Equal sheet resistance in the area advantage of a bidirectional GaN switch

A battery-disconnect switch must block 40 V of either polarity and conduct in both directions. Two lateral GaN transistors connected back to back can do this, and so can one dual-gate switch whose two gates share a drift region. At equal on-resistance the two solutions need different areas. The ratio of these areas takes a simple form if the channel beneath each gate is assumed to have the same sheet resistance as the drift region. This text drops that assumption and derives the correction.

Premises and symbols

A drift section of length d blocks the full voltage in one polarity. In the shared-drift switch the same section serves both polarities, one at a time. Each gated end has length a. Contacts and metal are taken to add neither resistance nor area, so area means active length times width W. In the on-state all gates are on, and the current is small enough for the electron density to be uniform along each gated section.

The drift has sheet resistance Rs, and each gated section has sheet resistance r·Rs. The assumption under study is r = 1.

Where the assumption enters

Current through the back-to-back pair crosses two drifts and two gated sections. The pair has

resistance: R = 2·Rs·(d + r·a)/W
area: A_pair = 2·W·(d + a)

Solving the first line for W and inserting it in the second gives

A_pair = 4·Rs·(d + a)·(d + r·a)/R

Current through the shared-drift switch crosses one drift and two gated sections. The same two steps give

A_switch = Rs·(d + 2a)·(d + 2r·a)/R

At equal R the area ratio M = A_pair/A_switch is therefore

M(r) = 4·(d + a)·(d + r·a) / [(d + 2a)·(d + 2r·a)]

Each area contains two lengths. The first is geometric and takes up surface. The second is electrical and sets the width needed. Setting r = 1 makes them equal, and the products become squares:

M(1) = 4·(d + a)²/(d + 2a)²

This tends to 4 when d is much greater than a. The assumption thus enters at the step where an electrical length is replaced by a geometric one.

The first correction

Take the logarithm of M(r) and differentiate with respect to r. The geometric factors drop out, which leaves

d(ln M)/dr = a/(d + r·a) − 2a/(d + 2r·a)

At r = 1 the first term is the gated share of the pair's resistance, and the second is the gated share of the switch's resistance. Their difference is −K, with

K = a·d/[(d + a)·(d + 2a)]

To first order in r − 1 the ratio is

M(r) ≈ M(1)·[1 − K·(r − 1)]

The sign follows from the shares. Both circuits contain two gated sections, but the switch has one drift where the pair has two. Gated resistance is therefore a larger part of the switch's total, and a rise in r costs the switch relatively more width.

The size of K has a bound. Dividing numerator and denominator by a·d gives

K = 1/(3 + d/a + 2a/d)

The sum d/a + 2a/d is at least 2√2, a value it reaches at a = d/√2. Hence K ≤ 3 − 2√2 = 0.172 for every choice of lengths.

The full change

The relative change can also be written without expansion. Subtracting 1 from M(r)/M(1) and collecting terms gives

M(r)/M(1) − 1 = −(r − 1)·a·d/[(d + a)·(d + 2r·a)]

This is the first-order correction multiplied by (d + 2a)/(d + 2r·a). For r > 1 that factor is below 1, so the first-order formula overstates the loss of advantage. For r < 1 it understates the gain.

Linking r to the gate drive

Let the mobility be the same in both sections. Sheet resistance is then inversely proportional to sheet electron density, and r = n_d/n_g, where n_d belongs to the drift and n_g to the gated section. With a gate charge linear in the overdrive V_ov, which is gate voltage minus threshold voltage,

n_g = ε_r·ε₀·V_ov/(q·t)

Here t is the thickness of the barrier under the gate, ε_r its relative permittivity and q the elementary charge. The two densities are equal at the overdrive

V_eq = q·n_d·t/(ε_r·ε₀)

and therefore r = V_eq/V_ov. The assumption r = 1 is a statement about the gate drive: it requires V_ov = V_eq.

Size in the 40 V switch

The drift length is d = 1 µm, taken as sufficient for the required blocking voltage. The remaining parameters are assumed for a model device:

gated length a = 0.5 µm
drift density n_d = 8 × 10¹² cm⁻²
barrier thickness t = 20 nm
relative permittivity ε_r = 9
overdrive V_ov = 2.5 V
mobility 1600 cm²/(V s)
target on-resistance R = 0.005 Ω

The calculation runs as follows.

1. Equal sheet resistance would need V_eq = 3.22 V. The chosen overdrive is lower, and r = 1.29.

2. With r set to 1, the area ratio is M(1) = 2.25.

3. The lengths give K = 0.167. The first correction is −K·(r − 1), a reduction of 4.78 %, and the ratio becomes 2.14.

4. The full expression gives a reduction of 4.18 % and a ratio of 2.16.

The areas show how this comes about. The drift sheet resistance is Rs = 1/(q·n_d·mobility) = 488 Ω per square. The table-like list below compares the two cases at the target on-resistance.

r = 1: pair 0.878 mm², switch 0.390 mm²
r = 1.29: pair 0.962 mm², switch 0.446 mm²

Both areas grow when the gated channel is more resistive. The switch grows by 14.3 % and the pair by 9.56 %, so their ratio falls.

Changing the overdrive in the same model moves the correction through zero:

V_ov = 1.5 V: r = 2.14, first-order ratio 1.82, full ratio 1.98
V_ov = 2.5 V: r = 1.29, first-order ratio 2.14, full ratio 2.16
V_ov = 4 V: r = 0.804, first-order ratio 2.32, full ratio 2.33

The two curves touch at V_ov = V_eq = 3.22 V, and on either side of this point the first-order ratio lies below the full one, most visibly at low overdrive. Both show the area ratio M against V_ov, with d = 1 µm, a = 0.5 µm, n_d = 8 × 10¹² cm⁻², t = 20 nm and ε_r = 9 held fixed.

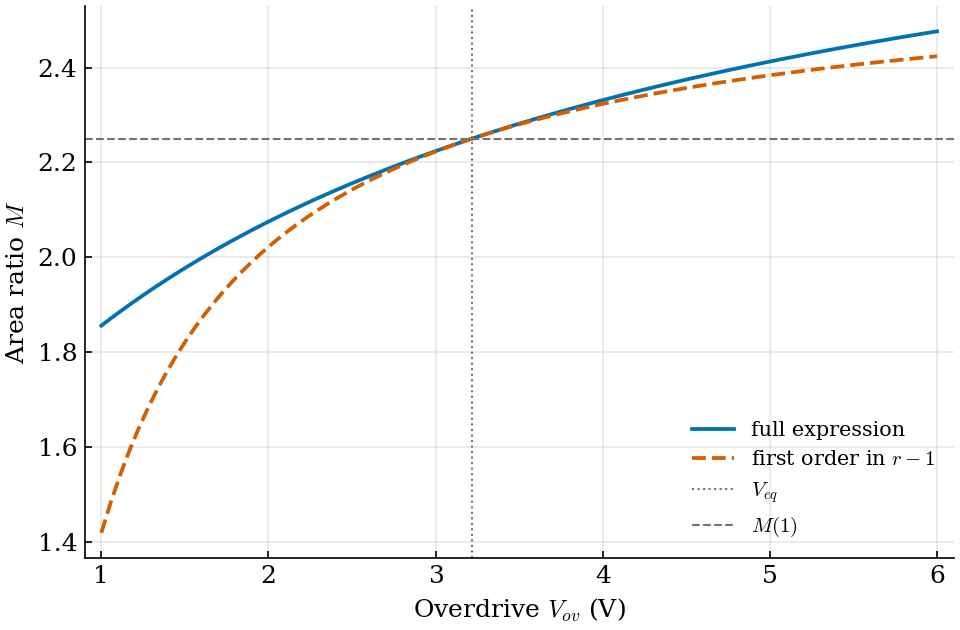

What survives without the assumption

The derivative of ln M is negative for every positive r, so M(r) falls steadily as r rises. Its two limits are

r → 0: M → 4·(d + a)/(d + 2a)
r → ∞: M → 2·(d + a)/(d + 2a)

For the lengths used here they are 3 and 1.50. The lower limit exceeds 1 for any d > 0, because 2d + 2a is greater than d + 2a. Under the stated premises the shared-drift switch therefore keeps an area advantage at any gate drive that turns the channels on. The gate drive decides how large that advantage is.